Electrons in silicon at 300 K ($kT=25.85$ meV) are captured on contact with a centre of charge $-Ze$, where $e>0$. The model takes an isotropic mass, an unscreened Coulomb potential and a contact strength that doesn't depend on energy. The charge multiplies the electron density at the centre by

$$s_Z(E)=\frac{y}{e^{y}-1},\qquad y=Z\sqrt{E_G/E},$$

with $s_0=1$. Each curve below is normalized to unit area, so the total capture rates seem to have been lost.

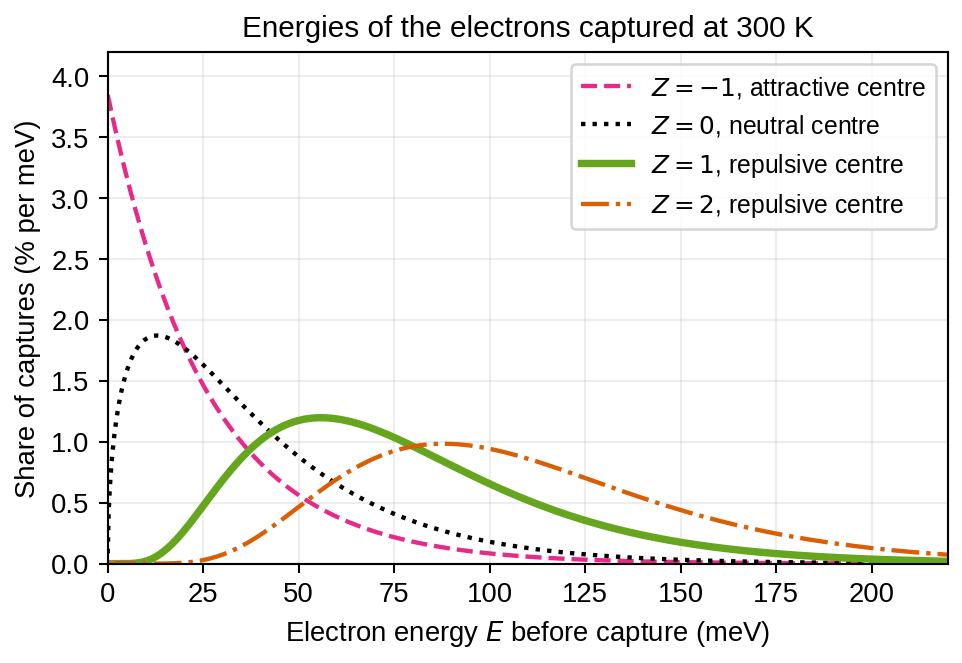

**Exercise.** The energy $E_G$ is not given. By what factor does the charge change the thermal capture coefficient for $Z=1$, and by what factor for $Z=-1$?

**Solution.** Let $p_Z(E)$ be the plotted share and $\langle s_Z\rangle$ the thermal average, which is the factor sought. The neutral curve is the Maxwell distribution itself, so

$$p_Z(E)=p_0(E)\,\frac{s_Z(E)}{\langle s_Z\rangle}.$$

Where a curve crosses the dotted one, $s_Z(E)=\langle s_Z\rangle$. The crossing energy therefore recovers the lost rate, once $E_G$ is known.

*Finding $E_G$.* For $Z=1$ and $e^y\gg1$, $s_1\simeq y\,e^{-y}$. Its prefactor cancels the Maxwell $\sqrt E$, leaving

$$p_1\propto\exp\!\left(-E/kT-\sqrt{E_G/E}\right).$$

The maximum lies at $E_p$, with $E_G=4E_p^3/(kT)^2$. The green peak is near 56 meV, so $E_G\approx1050$ meV.

*Repulsive centre.* Green crosses dotted near 43 meV:

$$y=\sqrt{1050/43}=4.94,\qquad \langle s_1\rangle\approx\frac{4.94}{e^{4.94}-1}\approx0.036.$$

*Attractive centre.* Magenta crosses dotted near 20 meV, where $|y|=\sqrt{1050/20}=7.25$:

$$\langle s_{-1}\rangle\approx\frac{7.25}{1-e^{-7.25}}\approx7.3.$$

Numerical integration gives 0.038 and 7.1. Misreading the broad green peak by 2 meV shifts the first estimate by about 20%, the second by only 5%.

Reversing the charge is thus far from symmetric: repulsion cuts capture about 28-fold, while attraction raises it only about 7-fold. Tunnelling enters exponentially in $y$, whereas attraction concentrates the wave only in proportion to $|y|$. A real attractive centre can also capture through its shallow bound states, a route this contact model omits.